# Interface charge that pins a p⁺ SiGe gate by depleting it

Positive charge at the interface between a p⁺ gate and its oxide repels holes from the gate's edge. The ionised acceptors left behind balance that charge, and the potential step between the two lowers the effective work function. This guide finds the charge needed for a chosen lowering by two routes. At each **Predict** prompt, write down your answer before reading on.

## The system and its conventions

A thick, uniformly doped p⁺ SiGe gate meets HfO₂ in the plane $x=0$. The gate fills $x>0$ and the oxide fills $x<0$.

- $e>0$ is the elementary charge.
- $N_A$ is the density of ionised acceptors in the gate.
- $\varepsilon$ is the absolute permittivity of the SiGe alloy, uniform in the gate.
- $N$ is the number of positively charged donor-like bonds per area at $x=0$. A donor-like bond is neutral when it holds its electron and carries $+e$ when it has given the electron up.
- $\phi(x)$ is the electrostatic potential, with $\phi=0$ in the neutral interior of the gate.
- $\psi=\phi(0)>0$ is the potential of the interface plane.
- $F=-d\phi/dx$ is the electric field, positive when it points into the gate.

The oxide contains no charge, and its field is zero.

The effective work function $\Phi_{\text{eff}}$ is the energy from the gate's Fermi level up to the vacuum level referred to the flat oxide. Let $\Phi_0$ be its value when all the bonds are neutral and the gate bands are flat. Any other interface dipole stays the same in both states.

**Predict:** the interface is at potential $+\psi$ relative to the interior. Does $\Phi_{\text{eff}}$ rise or fall?

An electron has potential energy $-e\phi$, so the bands and the local vacuum level lie lower at the interface by $e\psi$. The Fermi level is flat throughout the gate. The energy between the two levels therefore falls:

$$\Phi_{\text{eff}}=\Phi_0-e\psi .$$

The task is now to find the $N$ that produces a given $\psi$.

## Route 1: integrate Poisson's equation

Assume that holes are absent from $0<x<W$ and that the gate is neutral and field-free beyond $W$. The charge density in the depleted layer is then $\rho=-eN_A$.

**Predict:** does the potential curve upward or downward in this layer?

Poisson's equation, $\phi''=-\rho/\varepsilon$, gives

$$\frac{d^2\phi}{dx^2}=+\frac{eN_A}{\varepsilon},$$

so it curves upward. Two conditions hold at the depletion edge: $\phi(W)=0$ and $\phi'(W)=0$. The first integration, from $x$ to $W$, gives

$$\phi'(x)=-\frac{eN_A}{\varepsilon}(W-x).$$

The second gives

$$\phi(x)=\frac{eN_A}{2\varepsilon}(W-x)^2 .$$

Setting $x=0$ yields

$$\psi=\frac{eN_AW^2}{2\varepsilon},\qquad W=\sqrt{\frac{2\varepsilon\psi}{eN_A}} .$$

**Predict:** the width is known, but $N$ has not yet appeared. Which law brings it in?

Gauss's law does, applied to a thin box around the interface. The displacement on the oxide side is zero, so the displacement on the gate side equals the sheet charge:

$$\varepsilon F(0^+)=eN .$$

From the first integral, $\varepsilon F(0^+)=-\varepsilon\phi'(0^+)=eN_AW$. Hence $N=N_AW$: each charged bond is balanced by one ionised acceptor. Inserting $W$ gives the result:

$$\boxed{N=\sqrt{\frac{2\varepsilon N_A\psi}{e}},\qquad W=\sqrt{\frac{2\varepsilon\psi}{eN_A}}}$$

The permittivity of HfO₂ is absent because the displacement in the oxide is zero.

## Route 2: minimise the energy, then differentiate it

This route starts from a fixed sheet density $N$ and lets the holes choose their own arrangement. No depletion layer is assumed.

### Step 1: write the field for any arrangement

Let $p(x)$ be the hole density and $n(x)=N_A-p(x)$ the net density of negative elementary charges. The number of net positive charges per area between the oxide and the plane $x$ is

$$M(x)=N-\int_0^x n(x')\,dx' .$$

Since the oxide field is zero, Gauss's law gives $F(x)=eM(x)/\varepsilon$. The field energy per area is

$$U=\int_0^\infty\frac{\varepsilon F^2}{2}\,dx=\frac{e^2}{2\varepsilon}\int_0^\infty M(x)^2\,dx .$$

At zero temperature, and with no other energy that depends on the arrangement of the holes, equilibrium minimises $U$.

**Predict:** what prevents the holes from reducing $U$ to zero?

A hole density cannot be negative. Thus $n\le N_A$, and the compensating charge needs a finite thickness.

### Step 2: find the minimum

The bound on $n$ implies

$$M(x)\ge N-N_Ax .$$

For $x<N/N_A$ the right side is positive, so squaring preserves the inequality. For larger $x$, use $M^2\ge0$. Together these give

$$U\ge\frac{e^2}{2\varepsilon}\int_0^{N/N_A}(N-N_Ax)^2\,dx=\frac{e^2N^3}{6\varepsilon N_A}.$$

**Predict:** which hole arrangement reaches this lower bound?

Equality requires $M=N-N_Ax$ up to $x=N/N_A$ and $M=0$ beyond. The first condition means $p=0$; the second means $p=N_A$. The minimum is therefore a fully depleted layer with a sharp edge at

$$W=\frac{N}{N_A},$$

followed by neutral material. The minimum energy is

$$U_{\min}(N)=\frac{e^2N^3}{6\varepsilon N_A}.$$

As a check, try a layer from which a fraction $\theta<1$ of the holes has been removed. Its net density is $\theta N_A$ and its width is $N/(\theta N_A)$. The same integral gives $U_{\min}/\theta$, which exceeds $U_{\min}$.

### Step 3: obtain the potential from the energy

Now charge a few more bonds, $dN$ per area. Each gives an electron to the gate, where the electron fills a hole at the depletion edge. In effect, positive charge $e\,dN$ moves from the edge to the interface.

**Predict:** how does the field between the two planes change?

It rises uniformly by $e\,dN/\varepsilon$. To first order in $dN$, the energy changes by

$$dU_{\min}=\int_0^W\varepsilon F\,\frac{e\,dN}{\varepsilon}\,dx=e\,dN\int_0^WF\,dx=e\psi\,dN .$$

The shift of the edge contributes terms of higher order, which vanish after division by $dN$. The potential is therefore a derivative of the energy:

$$\psi=\frac1e\frac{dU_{\min}}{dN}=\frac{eN^2}{2\varepsilon N_A}.$$

Solving for the positive root,

$$N=\sqrt{\frac{2\varepsilon N_A\psi}{e}},\qquad W=\frac{N}{N_A}=\sqrt{\frac{2\varepsilon\psi}{eN_A}} .$$

This is the boxed result again.

## What each route assumes

Both routes share these premises:

- The interface charge and the doping are laterally uniform.
- All acceptors in the layer are ionised, and $N_A$ and $\varepsilon$ do not depend on position or field.
- The oxide field is zero, and the gate is thicker than $W$.
- The depleted layer contains no mobile electrons.
- Other contributions to the effective work function do not change when the bonds become charged.

The routes differ in how they treat the holes.

**Route 1** assumes their profile: none up to $W$, and full neutrality beyond. Given that profile, it needs no statement about the energy of the holes.

**Route 2** derives the profile. In exchange, it assumes zero temperature, holes free to rearrange, and an equilibrium governed by field energy alone. A density-dependent kinetic energy of the holes would add a term to $U$ and is excluded.

## Numbers for a model SiGe gate

Take a germanium fraction $y=$ 0.3. The model's relative permittivity follows an assumed linear rule,

$$\varepsilon_r(y)=(1-y)\,\varepsilon_{r,0}+y\,\varepsilon_{r,1},$$

with assumed end values $\varepsilon_{r,0}=$ 12 and $\varepsilon_{r,1}=$ 16. The alloy value is 13.2, and $\varepsilon=\varepsilon_r\varepsilon_0$, where $\varepsilon_0$ is the vacuum permittivity.

Let the ionised acceptor density be 10²⁰ cm⁻³ and the required work-function lowering be 0.500 eV, so that $\psi=$ 0.5 V.

| Quantity in the model | Value |
|---|---:|
| Depletion width $W$ | 2.70 nm |
| Charged bonds per area $N$ | 2.70 × 10¹³ cm⁻² |
| Field $F(0^+)$ on the gate side | 0.370 V/nm |

**Predict:** if the end value $\varepsilon_{r,0}$ replaced the alloy permittivity, would the calculated $N$ be too large or too small?

It would be too small, because $N\propto\sqrt{\varepsilon}$ and the model's alloy permittivity is larger. The alloy value raises both $N$ and $W$ by a factor of 1.049 at the same doping and $\psi$.

## From a shift to pinning

The result gives the charge needed for a shift. Pinning follows if the bonds share one energy level that moves rigidly with the interface bands. Let this level lie $e\psi_*$ above the Fermi level when the bands are flat. At zero temperature a bond is positive if its level is above the Fermi level and neutral if it is below. Let $N_t$ be the total number of bonds per area, with

$$N_t>N_*=\sqrt{\frac{2\varepsilon N_A\psi_*}{e}} .$$

**Predict:** where does the level settle?

Suppose it stayed above the Fermi level. All $N_t$ bonds would be charged, and the bending would exceed $\psi_*$, which would put the level below the Fermi level. Suppose instead it lay below. No bond would be charged and the bands would be flat, which would put the level above. Both cases contradict themselves, so the level sits at the Fermi level. Then $\psi=\psi_*$ and

$$\Phi_{\text{eff}}=\Phi_0-e\psi_* .$$

Adding more bonds leaves this value unchanged: it lowers the charged fraction $N_*/N_t$. For $\psi_*$ equal to the $\psi$ of the table and an assumed $N_t=$ 5 × 10¹³ cm⁻², that fraction is 0.540.

**Last prediction:** the acceptor density is doubled while $\psi_*$ stays fixed and $N_t$ still exceeds the new $N_*$. What happens to $N_*$, $W$ and the work-function lowering?

$N_*$ grows by $\sqrt2$, $W$ shrinks by $\sqrt2$, and the lowering stays at $e\psi_*$. The heavier doping calls for more charged bonds, and the surplus supplies them.

Pinning of the bond level at the Fermi level appears here as the lowering $e\psi$ against the total number of bonds $N_t$, for the table's acceptor density and for twice that density, with $e\psi_*=$ 0.500 eV and $\varepsilon_r=$ 13.2 held fixed. Below $N_*$ every bond is charged and the lowering grows as $N_t^2$; above it, both curves lie on the same plateau. Doubling the doping only moves the start of the plateau, from 2.70 × 10¹³ cm⁻² to 3.82 × 10¹³ cm⁻².

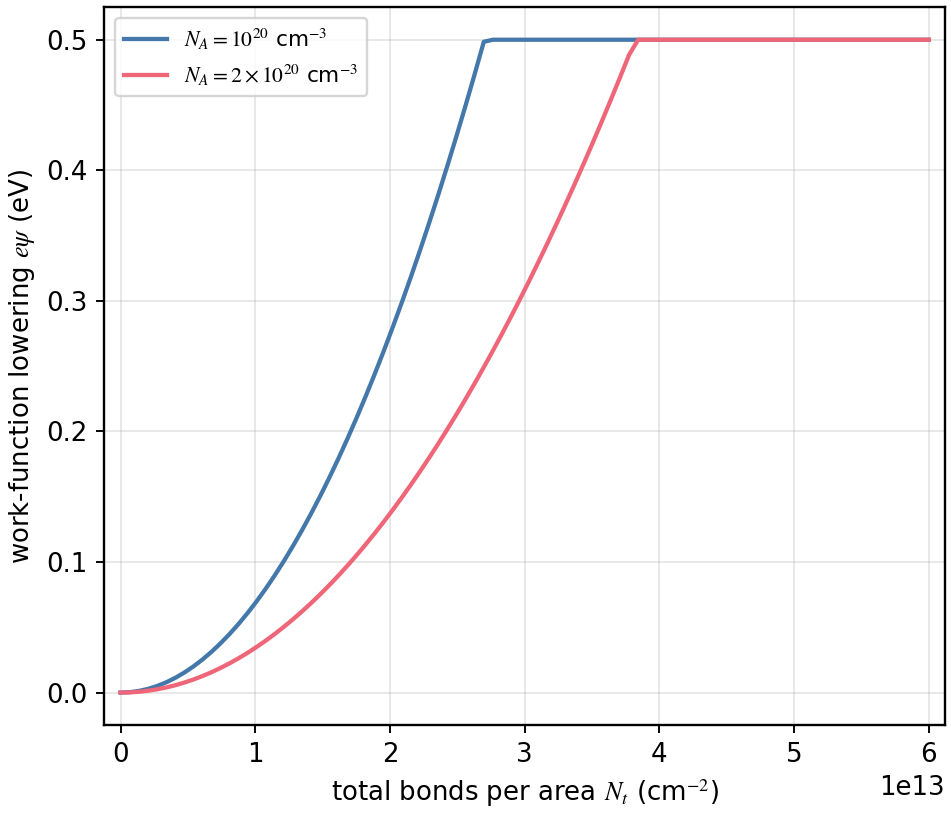

